\section*{The united-atom lower bound on the electronic energy}

\paragraph{Premises.}
One electron moves in the field of two point nuclei of charges $Z_1e$ and $Z_2e$, held fixed at $\mathbf R_1$ and $\mathbf R_2$, a distance $R$ apart. The motion is nonrelativistic and spin does not enter. We use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that lengths are in bohr ($a_0$) and energies in hartree ($E_h$). With $r_i=|\mathbf r-\mathbf R_i|$ the electronic Hamiltonian is
\begin{equation}\label{eq:H}
H=T-\frac{Z_1}{r_1}-\frac{Z_2}{r_2},\qquad T=-\tfrac12\nabla^2 .
\end{equation}
Both charges are positive. They are labelled so that $Z_1\ge Z_2>0$, and $Z=Z_1+Z_2$. The zero of energy belongs to the electron at rest infinitely far from both nuclei. The repulsion of the nuclei is not part of $H$.

\paragraph{The argument in brief.}
Write the Hamiltonian as a weighted mean,
\begin{equation}\label{eq:split}
H=w_1\Bigl(T-\frac{Z}{r_1}\Bigr)+w_2\Bigl(T-\frac{Z}{r_2}\Bigr),\qquad w_i=\frac{Z_i}{Z}.
\end{equation}
Each bracket is at least $-Z^2/2$, so the electronic energy of the ground state obeys
\begin{equation}\label{eq:lower}
E(R)\ge-\tfrac12Z^2 ,
\end{equation}
with equality if and only if $R=0$. A one-centre trial function gives
\begin{equation}\label{eq:upper}
E(R)\le-\tfrac12\max(Z_1,Z_2)^2=-\tfrac12Z_1^2 .
\end{equation}
The comments below supply the steps behind these statements.

\paragraph{1. On ``the electronic energy''.}
Call a function $\psi$ admissible if $\psi$ and $\nabla\psi$ are square integrable, and write $\|f\|^2=\int|f|^2\,d^3r$. For an admissible function with $\|\psi\|=1$ the expectation values are
\begin{equation}
\langle T\rangle=\tfrac12\|\nabla\psi\|^2,\qquad
\Bigl\langle\frac1{r_i}\Bigr\rangle=\int\frac{|\psi|^2}{r_i}\,d^3r ,
\end{equation}
and we define
\begin{equation}\label{eq:inf}
E(R)=\inf_{\|\psi\|=1}\langle H\rangle .
\end{equation}
By the variational principle this is the bottom of the spectrum of $H$. An inequality $A\ge B$ between operators means $\langle A\rangle\ge\langle B\rangle$ for every normalized admissible function. Such inequalities may be added, and they may be multiplied by positive numbers. According to \eqref{eq:inf}, a single trial function suffices for an upper bound on $E(R)$, whereas a lower bound needs an inequality valid for all admissible functions.

\paragraph{2. On ``each bracket is at least $-Z^2/2$''.}
The inequality has to hold for functions with no symmetry about the nucleus in question. It follows from completing a square. Let $\mathbf n_i=(\mathbf r-\mathbf R_i)/r_i$ be the unit vector pointing away from nucleus $i$. Its divergence is
\begin{equation}
\nabla\cdot\mathbf n_i=\frac3{r_i}-\frac1{r_i}=\frac2{r_i}.
\end{equation}
Take first a smooth $\psi$ that vanishes outside a bounded region. For any $\zeta>0$,
\begin{equation}\label{eq:expand}
|\nabla\psi+\zeta\mathbf n_i\psi|^2
=|\nabla\psi|^2+\zeta\,\mathbf n_i\cdot\nabla|\psi|^2+\zeta^2|\psi|^2 ,
\end{equation}
because $\psi^*\nabla\psi+\psi\nabla\psi^*=\nabla|\psi|^2$. Integrate the middle term over the space outside a sphere of radius $\epsilon$ about the nucleus and apply the divergence theorem. The surface term is at most $4\pi\epsilon^2\max|\psi|^2$ in magnitude and vanishes as $\epsilon\to0$, which leaves
\begin{equation}
\int\mathbf n_i\cdot\nabla|\psi|^2\,d^3r=-2\int\frac{|\psi|^2}{r_i}\,d^3r .
\end{equation}
For normalized $\psi$, half the integral of \eqref{eq:expand} is therefore
\begin{equation}\label{eq:square}
\tfrac12\|\nabla\psi+\zeta\mathbf n_i\psi\|^2
=\Bigl\langle T-\frac{\zeta}{r_i}\Bigr\rangle+\frac{\zeta^2}{2}.
\end{equation}
The left side is not negative. With $\zeta=1$ this shows that $\int|\psi|^2r_i^{-1}d^3r\le\tfrac12\|\nabla\psi\|^2+\tfrac12\|\psi\|^2$, so the Coulomb integral is controlled by the two norms that define admissibility. Every admissible function is a limit, in these norms, of smooth functions that vanish outside bounded regions. Hence the Coulomb integral is finite and \eqref{eq:square} holds for all admissible functions, and
\begin{equation}\label{eq:hyd}
T-\frac{\zeta}{r_i}\ge-\frac{\zeta^2}{2}.
\end{equation}
Equality requires $\nabla\psi=-\zeta\mathbf n_i\psi$, which is the same as $\nabla(e^{\zeta r_i}\psi)=0$. Up to a constant phase, the one normalized solution is the $1s$ function
\begin{equation}\label{eq:1s}
\phi_{\zeta,i}=\sqrt{\frac{\zeta^3}{\pi}}\;e^{-\zeta r_i}.
\end{equation}

\paragraph{3. On ``a weighted mean''.}
The weights satisfy $w_1+w_2=1$ and $w_iZ=Z_i$. The first relation restores the kinetic energy of \eqref{eq:H} from \eqref{eq:split}, and the second restores the two attractions. The Laplacian is unchanged by a shift of origin, so the same $T$ serves about either nucleus. Each bracket,
\begin{equation}
h_i=T-\frac{Z}{r_i},
\end{equation}
is thus the Hamiltonian of the united atom, a one-electron ion of nuclear charge $Z$, placed at $\mathbf R_i$. Expectation values are linear in the operator, whether or not $h_1$ and $h_2$ commute. Using \eqref{eq:square} with $\zeta=Z$ for each bracket and the same $\psi$ in both, we obtain
\begin{equation}\label{eq:sum}
\langle H\rangle+\frac{Z^2}{2}
=\frac12\sum_{i=1}^{2}w_i\,\|\nabla\psi+Z\mathbf n_i\psi\|^2 .
\end{equation}
Both weights are positive, so the right side is not negative for any $\psi$ and any $R$. Taking the infimum proves \eqref{eq:lower}. Every eigenvalue of $H$ is the expectation value in its own eigenfunction, so the excited levels obey the same bound.

\paragraph{4. On the choice of weights.}
The kinetic energy could be shared in any proportion $\lambda:(1-\lambda)$ with $0<\lambda<1$:
\begin{equation}
H=\lambda\Bigl(T-\frac{Z_1/\lambda}{r_1}\Bigr)
+(1-\lambda)\Bigl(T-\frac{Z_2/(1-\lambda)}{r_2}\Bigr).
\end{equation}
Apply \eqref{eq:hyd} with $\zeta=Z_1/\lambda$ to the first bracket and with $\zeta=Z_2/(1-\lambda)$ to the second. The result is
\begin{equation}
E(R)\ge-\frac{Z_1^2}{2\lambda}-\frac{Z_2^2}{2(1-\lambda)}
=-\frac{Z^2}{2}-\frac{(Z_1-\lambda Z)^2}{2\lambda(1-\lambda)} ,
\end{equation}
where the second form follows on putting the fractions over a common denominator and using $Z_2=Z-Z_1$. The last term lowers the bound unless $\lambda=Z_1/Z$. The weights in \eqref{eq:split} therefore give the highest bound of this family, and they are the weights for which the two effective charges coincide.

\paragraph{5. On ``equality if and only if $R=0$''.}
At $R=0$ the distances $r_1$ and $r_2$ are equal, and $H=h_1$. The function $\phi_{Z,1}$ attains the bound, so $E(0)=-Z^2/2$.

For $R>0$ the right side of \eqref{eq:sum} could vanish only if both squares did. By comment 2, $\psi$ would then be proportional both to $e^{-Zr_1}$ and to $e^{-Zr_2}$, and $r_1-r_2$ would be constant. But $r_1-r_2$ equals $-R$ at the first nucleus and $+R$ at the second. Every normalized admissible function therefore has $\langle H\rangle>-Z^2/2$.

An infimum can equal a number that each member of the set exceeds, so a further step is needed to conclude that $E(R)>-Z^2/2$. The next two comments provide it by finding a positive margin that does not depend on $\psi$.

\paragraph{6. On how much the two united-atom functions differ.}
Abbreviate $\phi_i=\phi_{Z,i}$ and let $S=\int\phi_1\phi_2\,d^3r$. For $R>0$ introduce the prolate spheroidal coordinates
\begin{equation}\label{eq:coords}
\xi=\frac{r_1+r_2}{R},\qquad \eta=\frac{r_1-r_2}{R},\qquad
d^3r=\frac{R^3}{8}(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi ,
\end{equation}
with $\xi\ge1$, $-1\le\eta\le1$ and $\varphi$ the angle about the internuclear axis. With $x=ZR$ the product of the two functions is $(Z^3/\pi)e^{-x\xi}$. The integrals over $\varphi$ and $\eta$ give
\begin{equation}\label{eq:S}
S=\frac{x^3}{4}\int_1^\infty\Bigl(2\xi^2-\frac23\Bigr)e^{-x\xi}\,d\xi
=\Bigl(1+x+\frac{x^2}{3}\Bigr)e^{-x}.
\end{equation}
This expression is positive, equals $1$ at $x=0$, and has the derivative
\begin{equation}
\frac{dS}{dx}=-\frac{x(1+x)}{3}\,e^{-x},
\end{equation}
which is negative for $x>0$. Hence $0<S<1$ for every $R>0$.

\paragraph{7. On the margin above the bound.}
We use the known spectrum of a hydrogen-like ion: the levels $-Z^2/(2n^2)$ with $n=1,2,\dots$, of which the lowest is nondegenerate, and the continuum from zero upwards. Let $P_i=|\phi_i\rangle\langle\phi_i|$ project on the ground state of $h_i$. On functions orthogonal to $\phi_i$ the spectrum of $h_i$ begins at $-Z^2/8$, so the spectral theorem gives
\begin{equation}
h_i\ge-\frac{Z^2}{2}P_i-\frac{Z^2}{8}(1-P_i)
=-\frac{Z^2}{8}-\frac{3Z^2}{8}P_i .
\end{equation}
Multiplying by $w_i$ and adding,
\begin{equation}\label{eq:M}
H\ge-\frac{Z^2}{8}-\frac{3Z^2}{8}M,\qquad M=w_1P_1+w_2P_2 .
\end{equation}
The Hermitian operator $M$ annihilates every function orthogonal to both $\phi_1$ and $\phi_2$. On the plane spanned by these two it acts as
\begin{equation}
M\phi_1=w_1\phi_1+w_2S\phi_2,\qquad
M\phi_2=w_1S\phi_1+w_2\phi_2 .
\end{equation}
The matrix of this map has trace $w_1+w_2=1$ and determinant $w_1w_2(1-S^2)$. Trace and determinant do not depend on the basis being orthogonal, so the eigenvalues solve $\mu^2-\mu+w_1w_2(1-S^2)=0$. The larger root is
\begin{equation}\label{eq:mu}
\mu_+=\tfrac12\Bigl[1+\sqrt{1-4w_1w_2(1-S^2)}\Bigr].
\end{equation}
Since $\langle M\rangle\le\mu_+$ for every normalized function, \eqref{eq:M} yields
\begin{equation}\label{eq:L}
E(R)\ge L(R)=-\frac{Z^2}{2}+\frac{3Z^2}{8}\,(1-\mu_+).
\end{equation}
For $R>0$ we have $S<1$ and $0<4w_1w_2\le1$. The square root in \eqref{eq:mu} is then real and less than $1$, so $\mu_+<1$ and $L(R)>-Z^2/2$. This completes the proof that equality in \eqref{eq:lower} holds at $R=0$ and at no other distance.

\paragraph{8. On ``a one-centre trial function''.}
Take $\psi=\phi_{\zeta,1}$ from \eqref{eq:1s}, centred on the larger charge. Since $|\nabla\psi|=\zeta\psi$, its kinetic energy is $\zeta^2/2$. The left side of \eqref{eq:square} vanishes for this function, and so $\langle1/r_1\rangle=\zeta$.

The attraction to the other nucleus involves $J=\langle1/r_2\rangle$. The density is spherical about nucleus 1, so $1/r_2$ may be replaced by its average over a sphere of radius $r$ about that nucleus. With $u$ the cosine of the angle from the internuclear axis,
\begin{equation}
\frac12\int_{-1}^{1}\frac{du}{\sqrt{r^2+R^2-2rRu}}
=\frac{r+R-|r-R|}{2rR}=\frac1{\max(r,R)} .
\end{equation}
Split the radial integral at $r=R$ and put $y=\zeta R$:
\begin{equation}\label{eq:J}
\begin{aligned}
J(\zeta,R)&=\frac{4\zeta^3}{R}\int_0^Rr^2e^{-2\zeta r}\,dr
+4\zeta^3\int_R^\infty r\,e^{-2\zeta r}\,dr\\
&=\frac{1-(1+2y+2y^2)e^{-2y}}{R}+\zeta(1+2y)e^{-2y}\\
&=\frac{1-(1+y)e^{-2y}}{R}.
\end{aligned}
\end{equation}
For $y>0$ we have $e^{2y}>1+y$, whence $0<J<1/R$. At $R=0$ the value is $J=\zeta$. By \eqref{eq:inf}, for every $\zeta>0$,
\begin{equation}\label{eq:W}
E(R)\le W(\zeta,R)=\frac{\zeta^2}{2}-Z_1\zeta-Z_2J(\zeta,R).
\end{equation}
The choice $\zeta=Z_1$ minimizes the sum of the first two terms and gives
\begin{equation}\label{eq:W1}
E(R)\le W(Z_1,R)=-\frac{Z_1^2}{2}-Z_2J(Z_1,R)<-\frac{Z_1^2}{2}.
\end{equation}
This proves \eqref{eq:upper}, with strict inequality at every finite $R$. The same steps about nucleus 2 give $E(R)<-Z_2^2/2$. The lower of the two constants belongs to the larger charge, which is why the maximum appears in \eqref{eq:upper}.

\paragraph{9. On ``the ground state''.}
The definition \eqref{eq:inf} did not assume that a bound state exists. The potential in \eqref{eq:H} is the sum of a square-integrable function and a bounded function that tends to zero at infinity. For such a potential, Weyl's theorem states that the essential spectrum is that of $T$, namely $[0,\infty)$. Any point of the spectrum below zero is then an isolated eigenvalue. By \eqref{eq:W1}, $E(R)$ is negative, so it is the energy of a bound state at every $R$. For $0<R<\infty$ the results combine into
\begin{equation}\label{eq:chain}
-\frac{Z^2}{2}<L(R)\le E(R)\le W(Z_1,R)<-\frac{Z_1^2}{2}.
\end{equation}

\paragraph{10. On the approach to the united atom.}
Put $\zeta=Z$ in \eqref{eq:W} and use $Z_1=Z-Z_2$:
\begin{equation}\label{eq:WZ}
W(Z,R)=-\frac{Z^2}{2}+Z_2\bigl[Z-J(Z,R)\bigr].
\end{equation}
The series $(1+y)e^{-2y}=1-y+\tfrac23y^3+O(y^4)$ gives $J(Z,R)=Z-\tfrac23Z^3R^2+O(R^3)$. On the other side, \eqref{eq:S} gives $1-S^2=x^2/3+O(x^3)$, and then \eqref{eq:mu} gives $1-\mu_+=w_1w_2x^2/3+O(x^3)$. Inserting these in \eqref{eq:WZ} and \eqref{eq:L}, we find for $R\to0$
\begin{equation}
\tfrac18Z_1Z_2Z^2R^2+O(R^3)\le E(R)+\frac{Z^2}{2}\le\tfrac23Z_2Z^3R^2+O(R^3).
\end{equation}
The energy therefore tends to the united-atom value, and its excess over that value lies between two positive multiples of $R^2$ at small $R$. It follows that no constant higher than $-Z^2/2$ is a lower bound for all $R>0$.

\paragraph{11. On ``both charges are positive''.}
The sign was used when the inequality for $h_2$ was multiplied by $w_2$. To see that this premise cannot be dropped, suppose for this comment alone that $-Z_1<Z_2<0$, so that $0<Z<Z_1$. The identity \eqref{eq:split} survives, but $w_2$ is negative. The derivation of \eqref{eq:W} did not use the sign of $Z_2$, and with $J<1/R$ it gives
\begin{equation}
E(R)<-\frac{Z_1^2}{2}+\frac{|Z_2|}{R}.
\end{equation}
Because $Z_1^2-Z^2=|Z_2|(Z_1+Z)$, the right side is at or below $-Z^2/2$ as soon as $R\ge2/(Z_1+Z)$. At those distances \eqref{eq:lower} is false for this pair of charges.

\paragraph{12. On the repulsion of the nuclei.}
With both charges positive again, the total energy at fixed $R>0$ is $U(R)=E(R)+Z_1Z_2/R$. Compare it with $-Z_1^2/2$, the energy of the ground-state ion formed on nucleus 1 with the bare nucleus 2 infinitely far away. The strict form of \eqref{eq:lower} and the identity $Z^2-Z_1^2=Z_2(2Z_1+Z_2)$ give
\begin{equation}\label{eq:U}
U(R)+\frac{Z_1^2}{2}>\frac{Z_1Z_2}{R}-\frac{Z_2(2Z_1+Z_2)}{2}.
\end{equation}
The right side is not negative for
\begin{equation}\label{eq:R0}
R\le R_0=\frac{2Z_1}{2Z_1+Z_2}.
\end{equation}
Thus the electronic energy is lowest at $R=0$, while the total energy lies above that of the separated fragments throughout $0<R\le R_0$.

\paragraph{13. Numerical illustration: BeH$^{4+}$.}
This ion consists of a beryllium nucleus, a proton and one electron, so $Z_1=4$, $Z_2=1$ and $Z=5$. The decomposition \eqref{eq:split} reads
\begin{equation}
H=\frac45\Bigl(T-\frac5{r_1}\Bigr)+\frac15\Bigl(T-\frac5{r_2}\Bigr).
\end{equation}
At every finite $R>0$ the electronic ground-state energy lies between that of B$^{4+}$, $-12.5\,E_h$, and that of Be$^{3+}$, $-8.0\,E_h$.

Take $R=0.5\,a_0$, which is 0.265~\AA. Then $x=2.5$, the overlap \eqref{eq:S} is $S=0.4583$, and \eqref{eq:mu} gives $\mu_+=0.8516$. From \eqref{eq:J}, $J(Z_1,R)=1.890$ and $J(Z,R)=1.953$ in atomic units.

A further upper bound follows from a trial function that depends on both distances. For a real function $\psi(\xi,\eta)$, not necessarily normalized, the coordinates \eqref{eq:coords} give
\begin{equation}
|\nabla\psi|^2=\frac{4}{R^2}\,
\frac{(\xi^2-1)\psi_\xi^2+(1-\eta^2)\psi_\eta^2}{\xi^2-\eta^2},\qquad
\frac{Z_1}{r_1}+\frac{Z_2}{r_2}=\frac2R\,\frac{v}{\xi^2-\eta^2},
\end{equation}
where subscripts on $\psi$ denote partial derivatives and $v=Z\xi-(Z_1-Z_2)\eta$. Its mean energy is therefore
\begin{equation}\label{eq:ritz}
\frac{2}{R^2}\,
\frac{\iint\bigl[(\xi^2-1)\psi_\xi^2+(1-\eta^2)\psi_\eta^2-Rv\psi^2\bigr]\,d\xi\,d\eta}
{\iint(\xi^2-\eta^2)\psi^2\,d\xi\,d\eta}.
\end{equation}
Let $\psi$ be a linear combination of the functions $(\xi-1)^k\eta^le^{-p(\xi-1)}$ with $k=0,\dots,3$, $l=0,\dots,5$ and $p=Z_1R/2$. By the Rayleigh--Ritz method, the minimum of \eqref{eq:ritz} over the coefficients is the lowest root $E_{\rm R}$ of a generalized matrix eigenvalue problem, and $E(R)\le E_{\rm R}$ by \eqref{eq:inf}. In ascending order the bounds are:

\begin{center}
\begin{tabular}{llrr}
Quantity & Kind of bound & in $E_h$ & in eV\\
\hline
$-Z^2/2$ & lower & $-12.500$ & $-340.1$\\
$L(R)$ & lower & $-11.109$ & $-302.3$\\
$E_{\rm R}$ & upper & $-9.968$ & $-271.2$\\
$W(Z_1,R)$ & upper & $-9.890$ & $-269.1$\\
$W(Z,R)$ & upper & $-9.453$ & $-257.2$\\
$-Z_1^2/2$ & upper & $-8.000$ & $-217.7$
\end{tabular}
\end{center}

The values follow the order required by \eqref{eq:chain}. At this distance the electronic energy of BeH$^{4+}$ exceeds the united-atom value by an amount between $1.39\,E_h$ and $2.53\,E_h$. The distance is smaller than $R_0=0.889\,a_0$ from \eqref{eq:R0}, and the nuclear repulsion is $8.0\,E_h$. By \eqref{eq:U}, the total energy lies more than $3.5\,E_h$ above that of Be$^{3+}$ and a distant proton.

The electronic energy $E(R)$ of BeH$^{4+}$ ($Z_1=4$, $Z_2=1$) lies between the lower bound $L(R)$ and the upper bound $E_{\rm R}$, which are plotted with the one-centre bound $W(Z_1,R)$ against $R$ on a logarithmic scale. As $R\to0$, $L(R)$ and $E_{\rm R}$ close in on the united-atom value $-Z^2/2=-12.5\,E_h$, while $W(Z_1,R)$ stays above it. At the larger distances the two upper bounds nearly coincide and rise towards $-Z_1^2/2=-8.0\,E_h$, whereas $L(R)$ levels off at $-10.6\,E_h$.

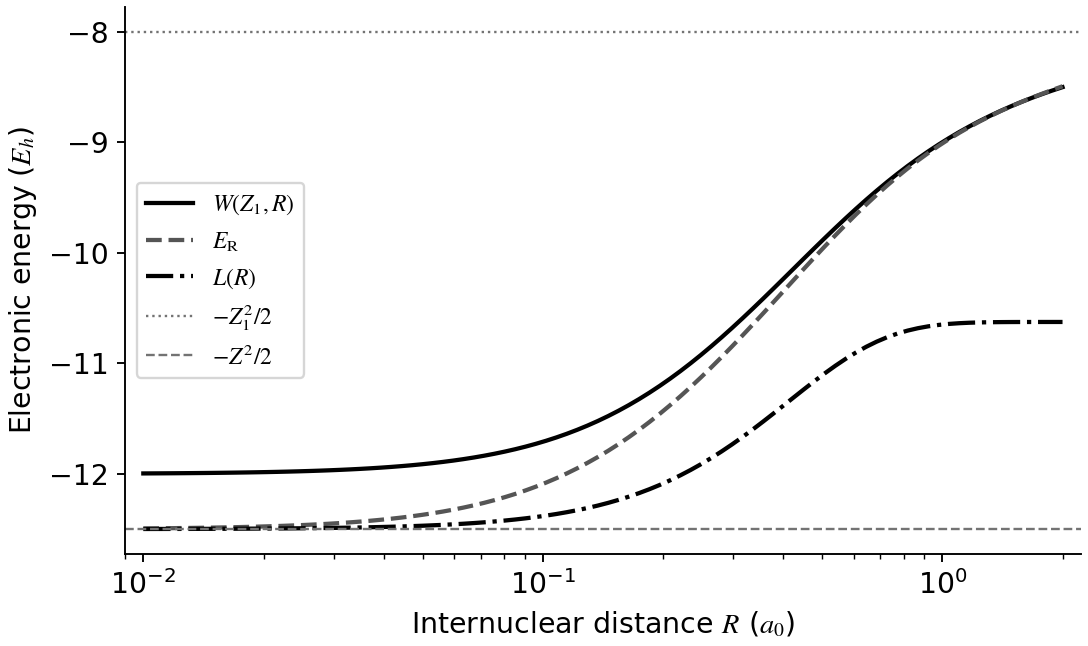

